# Verlet integration of a Si–H stretch: frequency shift and stability limit

**Lecturer:** We model a hydrogen-passivated silicon surface by atoms that make small displacements about equilibrium. Collect the displacements in a vector $\mathbf x$ and the masses in a diagonal matrix $\mathsf M$. The premises are a harmonic potential energy $\tfrac12\mathbf x^{\mathsf T}\mathsf K\mathbf x$ with $\mathsf K$ symmetric and positive definite, no thermostat, no friction and no rounding of numbers. The equation of motion is

$$\mathsf M\ddot{\mathbf x}=-\mathsf K\mathbf x .$$

With a constant time step $h>0$ and $\mathbf x_n$ standing for the numerical displacement at $t_n=nh$, the Verlet rule reads

$$\mathsf M(\mathbf x_{n+1}-2\mathbf x_n+\mathbf x_{n-1})=-h^2\mathsf K\mathbf x_n .$$

**Student:** That is a large coupled system. Why may I study a single oscillator?

**Lecturer:** Because one linear change of coordinates decouples the differential equation and the Verlet rule together. Put $\mathbf y=\mathsf M^{1/2}\mathbf x$. The matrix $\mathsf D=\mathsf M^{-1/2}\mathsf K\mathsf M^{-1/2}$ is symmetric and positive definite, so $\mathsf D=\mathsf U\,\mathrm{diag}(\omega_j^2)\,\mathsf U^{\mathsf T}$ with $\mathsf U$ orthogonal and every $\omega_j>0$. Neither $\mathsf M$ nor $\mathsf U$ depends on $n$. Multiplying the Verlet rule by $\mathsf U^{\mathsf T}\mathsf M^{-1/2}$ therefore gives, for each component $q$ of $\mathsf U^{\mathsf T}\mathbf y$ and its own $\omega$,

$$q_{n+1}-2q_n+q_{n-1}=-\omega^2h^2q_n. \tag{1}$$

The same multiplication turns the equation of motion into $\ddot q=-\omega^2q$. We take the Si–H stretch to be one of these modes.

## Positions and velocities

**Student:** My program stores velocities as well. It applies half a kick, a drift and another half kick. Does (1) still describe it?

**Lecturer:** Write out your step for one mode, with $v$ the velocity belonging to $q$:

$$q_{n+1}=q_n+hv_n-\tfrac12h^2\omega^2q_n,\qquad
v_{n+1}=v_n-\tfrac12h\omega^2(q_n+q_{n+1}).$$

Subtract the position formula for $q_n$ from the one for $q_{n+1}$:

$$q_{n+1}-2q_n+q_{n-1}=h(v_n-v_{n-1})-\tfrac12h^2\omega^2(q_n-q_{n-1}).$$

The velocity formula, shifted back by one step, gives $h(v_n-v_{n-1})=-\tfrac12h^2\omega^2(q_n+q_{n-1})$. Insert this. The terms in $q_{n-1}$ cancel, the two halves of $q_n$ add up, and (1) remains. Your positions obey the same recursion, so they have the same frequency and the same stability limit.

## Solving the recursion

**Student:** Then how do I solve (1) without assuming that the answer oscillates?

**Lecturer:** Try $q_n=z^n$ with an unknown complex number $z\neq0$. Define

$$s=\frac{\omega h}{2},\qquad a=1-\frac{\omega^2h^2}{2}=1-2s^2 .$$

Dividing (1) by $z^{n-1}$ gives

$$z^2-2az+1=0,\qquad z_\pm=a\pm\sqrt{a^2-1}. \tag{2}$$

The product of the roots is $z_+z_-=1$. Since $s>0$, we have $a<1$. Three cases remain: $-1<a<1$, $a=-1$ and $a<-1$. They correspond to $s<1$, $s=1$ and $s>1$.

**Student:** And what do you mean by stable?

**Lecturer:** A mode is stable when every choice of $q_0$ and $q_1$ produces a bounded sequence. One fortunate starting pair does not suffice.

Begin with $s<1$. Because $-1<a<1$, there is one angle $\theta$ with

$$\cos\theta=a,\qquad 0<\theta<\pi .$$

Equation (2) then gives $z_\pm=\cos\theta\pm i\sin\theta=e^{\pm i\theta}$. The real solutions are

$$q_n=A\cos n\theta+B\sin n\theta. \tag{3}$$

**Student:** Could a trajectory exist that is not of this form?

**Lecturer:** No. Recursion (1) fixes the whole sequence once $q_0$ and $q_1$ are known. Formula (3) matches any such pair by

$$A=q_0,\qquad B=\frac{q_1-q_0\cos\theta}{\sin\theta},$$

and $\sin\theta\neq0$ on the open interval. Moreover $|q_n|\le\sqrt{A^2+B^2}$, so each sequence is bounded. This proves stability for $s<1$.

## The numerical frequency

**Student:** Where does the frequency enter? You have an angle per step.

**Lecturer:** Define the numerical angular frequency by $\Omega=\theta/h$, so that $n\theta=\Omega t_n$. From $\cos\theta=1-2s^2$ and $1-\cos\theta=2\sin^2(\theta/2)$ we get

$$\sin^2\frac{\theta}{2}=s^2 .$$

Both $\sin(\theta/2)$ and $s$ are positive, so the square root leaves no choice of sign:

$$\boxed{\;\sin\frac{\Omega h}{2}=\frac{\omega h}{2},\qquad
\Omega=\frac2h\arcsin\frac{\omega h}{2},\qquad 0<\omega h<2\;} \tag{4}$$

**Student:** I object to calling it *the* frequency. Adding $2\pi$ to $\theta$ leaves every $\cos n\theta$ and $\sin n\theta$ unchanged.

**Lecturer:** Your observation is right, and it is why a convention is needed. Values at the times $t_n$ cannot distinguish $\Omega$ from $\Omega+2\pi/h$. I choose the representative with $0<\Omega<\pi/h$. By (4) this one tends to $\omega$ as $h\to0$, because $\arcsin s/s\to1$.

**Student:** Does the discretised oscillator run fast or slow?

**Lecturer:** Fast. For $0<s<1$ the derivative of $\arcsin s$ is $(1-s^2)^{-1/2}>1$, and $\arcsin0=0$. Hence $\arcsin s>s$ and $\Omega>\omega$.

To find the size of the shift, expand the derivative by the binomial series, valid for $|s|<1$:

$$\frac1{\sqrt{1-s^2}}=1+\frac{s^2}{2}+\frac{3s^4}{8}+\cdots .$$

A power series may be integrated term by term inside its interval of convergence. Integrating from zero and dividing by $s$ gives

$$\frac{\Omega}{\omega}=\frac{\arcsin s}{s}
=1+\frac{s^2}{6}+\frac{3s^4}{40}+\cdots .$$

With $s=\omega h/2$ this becomes

$$\boxed{\;\Omega=\omega\left(1+\frac{\omega^2h^2}{24}+\frac{3\,\omega^4h^4}{640}+\cdots\right)\;} \tag{5}$$

**Student:** If I keep the quadratic term and drop the rest, what guarantees the result?

**Lecturer:** A bound on the rest. The general coefficient in the series for $\arcsin s/s$ is

$$d_k=\frac{1}{2k+1}\,\frac{1}{4^k}\binom{2k}{k}.$$

The factor $b_k=4^{-k}\binom{2k}{k}$ satisfies $b_{k+1}/b_k=(2k+1)/(2k+2)<1$, and $1/(2k+1)$ decreases too. So the positive numbers $d_k$ decrease with $k$. Replacing every coefficient from $k=2$ onwards by $d_2=3/40$ and summing the geometric series yields

$$0<\frac{\Omega}{\omega}-1-\frac{s^2}{6}<\frac{3}{40}\,\frac{s^4}{1-s^2},\qquad 0<s<1. \tag{6}$$

The quadratic term underestimates the shift, and (6) limits by how much.

## What the energy reveals

**Student:** Suppose my energy plot shows no drift. Does that certify the frequency?

**Lecturer:** It does not. Use your velocities and form

$$J_n=v_n^2+\omega^2(1-s^2)q_n^2 .$$

One full step can be written as

$$q_{n+1}=aq_n+hv_n,\qquad v_{n+1}=-\omega^2h(1-s^2)q_n+av_n .$$

Insert these into $J_{n+1}$. The mixed terms $q_nv_n$ are $-2a\omega^2h(1-s^2)$ and $+2a\omega^2h(1-s^2)$, which cancel. The coefficient of $v_n^2$ is

$$a^2+\omega^2h^2(1-s^2)=(1-2s^2)^2+4s^2(1-s^2)=1 .$$

The coefficient of $q_n^2$ is $\omega^2(1-s^2)$ times this same sum. Therefore $J_{n+1}=J_n$.

Now start at rest, with $v_0=0$ and $q_0\neq0$. Then $q_1=aq_0=q_0\cos\theta$, so $B=0$ in (3) and $q_n=q_0\cos n\theta$. The mode energy in mass-weighted coordinates is $E_n=\tfrac12(v_n^2+\omega^2q_n^2)$. It equals $\tfrac12J_n+\tfrac12\omega^2s^2q_n^2$, and conservation of $J_n$ gives

$$E_n=E_0\left(1-s^2\sin^2n\theta\right). \tag{7}$$

The energy stays between $(1-s^2)E_0$ and $E_0$ for all $n$. Meanwhile the differential equation gives $q_0\cos\omega t$, while the integrator gives $q_0\cos\Omega t_n$. Its phase lead $(\Omega-\omega)t_n$ grows with time although the energy has no drift.

**Student:** Can I undo the shift after the run?

**Lecturer:** For this harmonic mode, yes. Determine $\Omega$ from the sequence on the chosen interval, then read (4) backwards:

$$\omega=\frac2h\sin\frac{\Omega h}{2}. \tag{8}$$

No series is needed for this correction.

## The limit and beyond

**Student:** At $\omega h=2$ the roots still have modulus one. Why do you exclude that point?

**Lecturer:** There $s=1$ and $a=-1$, and the two roots coincide at $z=-1$. A double root adds a second solution, $n(-1)^n$. To check it, insert it in $q_{n+1}+2q_n+q_{n-1}$ and take out $(-1)^n$. What remains is $-(n+1)+2n-(n-1)=0$. With velocities, the step formulas give

$$q_n=(-1)^n(q_0-nhv_0).$$

A start at rest remains bounded, but any nonzero $v_0$ produces linear growth. By our definition the mode is unstable.

**Student:** And for a larger step, might the growth be slow enough to ignore?

**Lecturer:** We can calculate it. For $s>1$ we have $a<-1$, so define $\mu>0$ by $\cosh\mu=-a=2s^2-1$. Equation (2) gives $z=-e^{\mu}$ and $z=-e^{-\mu}$. The general solution is

$$q_n=(-1)^n\left(Ae^{n\mu}+Be^{-n\mu}\right).$$

Every starting pair with $A\neq0$ grows without bound. From $\cosh\mu=2\cosh^2(\mu/2)-1$ we find $\cosh(\mu/2)=s$, and the asymptotic growth factor per step is

$$e^\mu=\left(s+\sqrt{s^2-1}\right)^2. \tag{9}$$

For a start at rest, $q_1=aq_0=-q_0\cosh\mu$. This fixes $A=B=q_0/2$ and

$$q_n=(-1)^nq_0\cosh n\mu .$$

The three cases together prove

$$\boxed{\;\text{the mode is stable if and only if }\omega h<2\;} \tag{10}$$

**Student:** What does that imply for the whole surface? I might care about the slow lattice modes alone.

**Lecturer:** All modes share the same $h$. The surface trajectory is bounded for every start if and only if each mode satisfies (10), which means

$$h<\frac{2}{\omega_{\max}} .$$

If the fastest mode violates this, a start with a growing component in that mode makes the atomic displacements unbounded, even when each slower mode is stable.

## Numbers for the stretch

**Student:** Give me one case with actual time steps.

**Lecturer:** Let the model's Si–H stretch have an assumed harmonic wavenumber $\tilde\nu=$ 2100 cm$^{-1}$. With $c_0$ the speed of light, $\omega=2\pi c_0\tilde\nu$. The period is 15.9 fs, and (10) gives the limit

$$h_{\lim}=\frac2\omega=\frac{1}{\pi c_0\tilde\nu},$$

which is 5.06 fs.

First choose $h=$ 1 fs. Then $\omega h=$ 0.396, below 2, and formulas (4) to (7) give:

| Quantity | Value |
|---|---|
| numerical wavenumber $\Omega/(2\pi c_0)$ | 2113.94 cm$^{-1}$ |
| shift from (4) | 13.94 cm$^{-1}$ |
| quadratic term $\tilde\nu\,\omega^2h^2/24$ | 13.69 cm$^{-1}$ |
| upper bound on the omitted terms, from (6) | 0.25 cm$^{-1}$ |
| largest relative energy dip $s^2$ allowed by (7) | 3.91 % |

**Student:** How soon does that shift spoil the phase?

**Lecturer:** The phase lead reaches $\pi$ at $t=\pi/(\Omega-\omega)$, which is 1.20 ps. At that time the numerical oscillation is opposite in phase to the solution of the differential equation.

The wavenumber shift $(\Omega-\omega)/(2\pi c_0)$ of the stretch is plotted against the time step $h$, with $\tilde\nu=$ 2100 cm$^{-1}$ held fixed and $h$ kept below the stability limit of 5.06 fs. At small steps the quadratic term follows the full result closely, but near the limit it falls far below it.

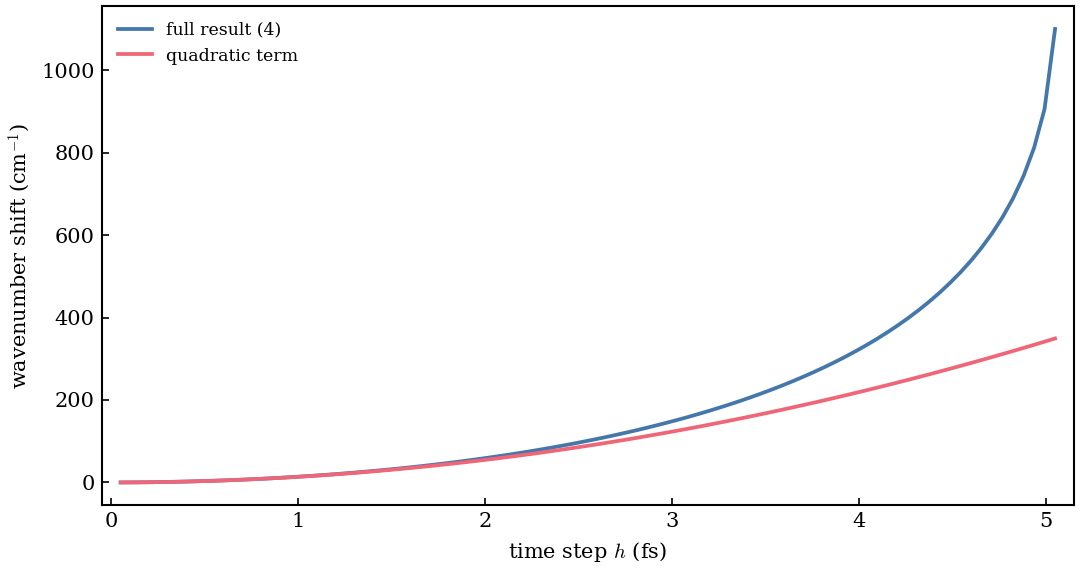

**Student:** Now let me try $h=$ 6 fs. I add a lattice mode to the model and give it the compiled TO wavenumber of bulk silicon, 517 cm$^{-1}$ at 300 K (Ioffe Institute). Is that mode stable?

**Lecturer:** Yes: its own limit is 20.5 fs. The stretch is not stable, because your step exceeds 5.06 fs. It has $s=$ 1.19, so (9) gives a growth factor of 3.33 per step. After ten steps from rest, its displacement has the magnitude 8.46 × 10⁴ $|q_0|$. In this model the assumed Si–H stretch, the faster of the two modes, sets the time-step limit.